Appendix: Ohnishi scaling for ion-driven removal of polymers

Conventions and premises

A flat polymer film is struck at normal incidence by ions of flux J, counted in ions per area and time. The polymer consists of carbon, hydrogen and oxygen. Its repeat unit holds N_C carbon, N_H hydrogen and N_O oxygen atoms, N = N_C + N_H + N_O in all, and has the mass M. End groups are not counted. The untouched film has n atoms per volume, hydrogen included, and the mass density ρ. Depth is counted positive into the film.

Four premises hold throughout, except where a problem replaces one of them.

(P1) Each oxygen atom of the polymer leaves as CO and takes one carbon atom with it.
(P2) Each ion removes, on average, Y further carbon atoms, which leave without oxygen. Y is constant in time and the same for all polymers that are compared.
(P3) Hydrogen leaves by itself or bound to a carbon atom that is counted in Y, and its departure does not limit the removal. The gas supplies neither carbon nor oxygen.
(P4) N_C > N_O.

The free carbon of any piece of material is defined as its number of carbon atoms minus its number of oxygen atoms. It is the carbon left over when every oxygen atom has been given one carbon partner.

Problem 1. Free carbon in the untouched film

(a) Find the free carbon per volume, c, from n and the composition. (b) Express c by the mass density. (c) Evaluate the ratio Ω = n/c for polystyrene, with repeat unit C₈H₈, and for poly(methyl methacrylate), with repeat unit C₅H₈O₂.

Solution

(a) A repeat unit holds N atoms, so there are n/N repeat units per volume. Each contributes N_C − N_O free carbon atoms. Hence

c = n (N_C − N_O)/N.

(b) The mass density is the number of repeat units per volume times the mass of one unit, ρ = (n/N) M. Therefore n/N = ρ/M and

c = ρ (N_C − N_O)/M.

(c) From (a),

Ω = n/c = N/(N_C − N_O).

This ratio is the Ohnishi parameter. It states how many atoms of all kinds the film holds for each free carbon atom. By P4 it is positive and finite.

For C₈H₈, N = 16 and N_C − N_O = 8, so Ω = 2. For C₅H₈O₂, N = 15 and N_C − N_O = 3, so Ω = 5.

Problem 2. From the carbon balance to the removal speed

Ions turn the top of the film into a modified layer whose composition differs from that of the polymer. Let d(t) be the depth of the boundary between this layer and the untouched polymer, measured from the original surface, with d(0) = 0. Let s(t) be the free carbon per area in the modified layer, with s(0) = 0. Assume that s stays between 0 and a fixed bound S, and that the thickness of the layer stays below a fixed bound as well. Find the long-time removal speed v.

Solution

Consider how each kind of departure changes the free carbon of the film.

– A CO molecule takes away one carbon and one oxygen atom. The free carbon changes by 1 − 1 = 0.
– A carbon atom removed by an ion under P2 lowers the free carbon by 1.
– A hydrogen atom leaves the free carbon unchanged.

The free carbon of the film therefore falls at the rate JY per area, wherever and whenever the CO molecules depart.

Up to time t the boundary has passed through the depth d, which held the free carbon cd per area. Of this, s is still in the modified layer, and the rest has been removed:

cd(t) − s(t) = JYt.

Division by ct gives the mean speed of the boundary,

d(t)/t = JY/c + s(t)/(ct).

Since 0 ≤ s ≤ S, the mean speed lies between JY/c and JY/c + S/(ct). The two bounds meet as t grows, so d/t tends to JY/c. The outer surface lies above the boundary by the thickness of the modified layer. That thickness is bounded, so its quotient with t tends to zero, and the outer surface has the same long-time speed. With c from Problem 1,

v = JY/c = (JY/n) · N/(N_C − N_O).

This is the Ohnishi scaling: at fixed J, Y and n the speed is proportional to Ω. If the layer has reached a constant s, differentiation of the balance gives c dd/dt = JY, and the boundary then moves at v at each instant.

Problem 3. How the steady speed is reached

Take a definite model of the modified layer. The boundary advances at the speed w while the layer is empty, and more slowly as free carbon collects above it:

dd/dt = w (1 − s/S), with w > v.

Find s(t) and d(t), and show which of the quantities w and S affect the long-time speed.

Solution

Differentiate the balance of Problem 2 and insert the model, using JY = cv:

ds/dt = c dd/dt − JY = cw (1 − s/S) − cv.

This is a linear equation. Its stationary value follows from ds/dt = 0:

s∞ = S (1 − v/w).

The coefficient of s on the right is −cw/S, so deviations from s∞ decay with the time constant

τ = S/(cw).

With s(0) = 0 the solution is

s(t) = s∞ (1 − exp(−t/τ)).

It stays between 0 and S, as Problem 2 requires. Insertion into the speed of the boundary gives

dd/dt = v + (w − v) exp(−t/τ),

which starts at w and falls to v. Integration from 0 to t yields

d(t) = vt + (w − v) τ (1 − exp(−t/τ)).

At long times the depth is vt plus the constant offset

Δ = (w − v) τ = s∞/c.

The parameters w and S enter the offset and the time constant. They do not enter the long-time speed, which is fixed by J, Y and c. The offset is the thickness of untouched polymer that would hold the free carbon stored in the layer.

Problem 4. Two polymers under the same ions

Films of C₈H₈ and C₅H₈O₂ units receive the same flux J and have the same Y. Find the ratio of their steady speeds (a) at equal atomic density n and (b) at equal mass density ρ.

Solution

(a) At equal n the factor JY/n cancels, and the ratio of speeds is the ratio of Ohnishi parameters:

v(C₅H₈O₂)/v(C₈H₈) = 5/2.

(b) With c = ρ (N_C − N_O)/M the speed reads

v = JYM/[ρ (N_C − N_O)].

At equal ρ the ratio becomes

v(C₅H₈O₂)/v(C₈H₈) = [M(C₅H₈O₂)/3]/[M(C₈H₈)/8].

The atomic masses 12.011 amu for carbon, 1.008 amu for hydrogen and 15.999 amu for oxygen give M = 104.15 amu for C₈H₈ and M = 100.12 amu for C₅H₈O₂. The ratio is then 2.563.

The two answers differ because equal mass density does not mean equal atomic density when the mean atomic mass M/N differs. A comparison by Ω alone thus presupposes equal n. The mass lost per area and time,

ρv = JYM/(N_C − N_O),

needs neither density.

Problem 5. A random copolymer

A copolymer contains C₅H₈O₂ units in the mole fraction x and C₈H₈ units in the fraction 1 − x, mixed evenly through the film. (a) Find Ω(x). (b) Show that 1/Ω is a mean of the values of the two components, and name the weights. (c) Compare Ω(x) with the straight line between the pure polymers.

Solution

(a) Premises P1 to P3 refer to atom counts, so the mean repeat unit takes the place of the single one. It holds 16(1 − x) + 15x = 16 − x atoms and 8(1 − x) + 3x = 8 − 5x free carbon atoms. Hence

Ω(x) = (16 − x)/(8 − 5x).

The limits are Ω(0) = 2 and Ω(1) = 5.

(b) Let f be the fraction of all atoms that belong to C₅H₈O₂ units,

f = 15x/(16 − x).

The inverse 1/Ω is the number of free carbon atoms per atom. Atoms in C₈H₈ units contribute 1/2 each on average, and those in C₅H₈O₂ units 1/5:

1/Ω = (1 − f)/2 + f/5.

Insertion of f gives (8 − 5x)/(16 − x), in agreement with (a). The weights are atom fractions.

(c) The straight line in x is 2 + 3x. The difference is

Ω(x) − (2 + 3x) = −15x(1 − x)/(8 − 5x).

For 0 < x < 1 the denominator is positive and the difference negative. The copolymer is therefore removed more slowly than linear interpolation in x predicts, if n is the same for all compositions. At x = 1/2 the formula gives Ω = 2.82, while the straight line gives 7/2.

Problem 6. What the CO premise contributes

Replace P1 by a wider premise: a fraction φ of the polymer's oxygen atoms leaves in CO₂, and the remainder leaves in CO. Find the parameter that takes the place of Ω, and apply it to the two polymers.

Solution

For each repeat unit let a be the number of CO molecules, b the number of CO₂ molecules and r the number of carbon atoms that ions must remove without oxygen. The atom counts require

a + b + r = N_C,
a + 2b = N_O,
2b = φN_O.

The third equation gives b = φN_O/2, and the second then gives a = (1 − φ)N_O. From the first,

r = N_C − (1 − φ/2) N_O.

A CO₂ molecule uses two oxygen atoms for one carbon atom, so more carbon is left to the ions. In the steady state the ions remove r carbon atoms for every repeat unit that is consumed. Repeat units are consumed at the rate vn/N per area, so (vn/N) r = JY and

v = (JY/n) · N/[N_C − (1 − φ/2) N_O],

provided that r > 0. For φ = 0 this is the result of Problem 2.

For C₅H₈O₂ the parameter is 15/(3 + φ). It falls from 5 at φ = 0 to 15/4 at φ = 1. For polystyrene N_O = 0, and the parameter stays at 2 for every φ. The speed of polystyrene thus does not depend on which of the two oxides the oxygen of other polymers forms.

Problem 7. Polystyrene under Ar ions

A model film with the repeat unit of polystyrene, C₈H₈, is 40 nm thick. Singly charged Ar ions carry a current density of 0.1 mA/cm² to it. The assumed mass density is 1.0 g/cm³, and the assumed yield is Y = 0.5 carbon atoms per ion. (a) Find the steady removal speed. (b) Find the ion exposure time that clears the film. (c) With the layer model of Problem 3, an assumed S = 10¹⁶ cm⁻² and an assumed w = 0.3 nm/s, find when the boundary reaches the substrate. (d) The film serves as a mask in a directional atomic layer etch whose cycles each contain an ion step of 5 s. In which ion step is the mask used up?

Solution

(a) Each ion carries one elementary charge e, so the flux is the current density divided by e:

J = 6.24 × 10¹⁴ cm⁻² s⁻¹.

The atomic density follows from Problem 1:

n = ρN/M = 9.25 × 10²² cm⁻³.

Polystyrene holds no oxygen, so all its carbon is free and Ω = 16/8 = 2. The speed is

v = 2JY/n = 0.0675 nm/s = 4.05 nm/min.

The value belongs to the model film, since it rests on the assumed ρ and Y. It is proportional to Y and inversely proportional to ρ.

(b) Let H be the film thickness, and let each ion remove Y carbon atoms until the last one is gone. The film holds cH free carbon atoms per area, with c = n/2. They are used up when JYt = cH, hence at

t = cH/(JY) = H/v = 593 s.

This corresponds to a fluence of Jt = 3.70 × 10¹⁷ ions per cm². The storage of carbon in a modified layer does not change this time, because the balance counts all free carbon of the film.

(c) The assumed w exceeds v, as Problem 3 requires. The time constant is

τ = S/(cw) = 7.21 s,

and the offset is

Δ = (w − v) τ = 1.68 nm.

The boundary reaches the substrate when d(t) = H. Without the exponential term the solution is

t_f = (H − Δ)/v = 568 s.

At this time exp(−t_f/τ) = 5.8 × 10⁻³⁵, so leaving out the term is justified. The modified layer then still holds the free carbon cΔ per area. Its removal takes the further time

cΔ/(JY) = Δ/v = 24.8 s,

and the sum of the two times is H/v, as in (b).

The plot below shows the start of the removal, with the boundary depth d(t) between the lines vt and vt + Δ, for a current density of 0.1 mA/cm², ρ = 1.0 g/cm³, Y = 0.5, S = 10¹⁶ cm⁻² and w = 0.3 nm/s. The boundary at first runs ahead of vt, then slows down and joins the upper line. From there on it moves at the steady speed v and keeps the constant lead Δ.

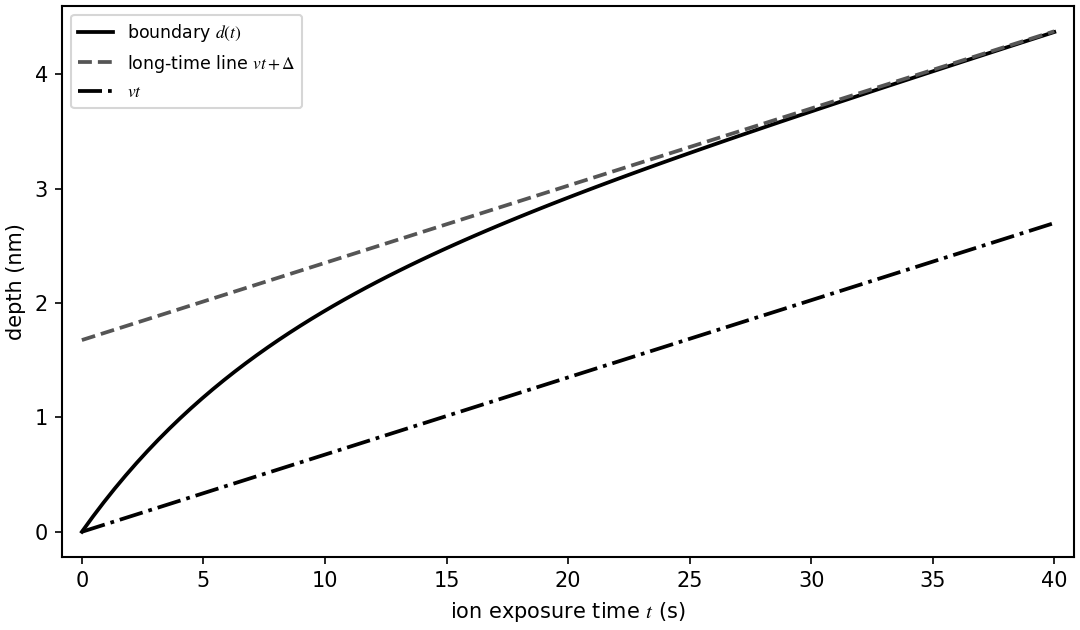

(d) Assume that the steps between the ion steps neither remove carbon or oxygen from the mask nor add any. The balance then depends on the accumulated ion exposure alone. Each ion step removes free carbon equivalent to the thickness

v · 5 s = 0.337 nm

of untouched film. The quotient of H and this thickness is 118.6, so the mask is used up during ion step number 119. The loss per cycle is proportional to the length of the ion step. In this model the removal of polystyrene therefore has no self-limit, and a shorter ion step lowers the mask loss per cycle in proportion.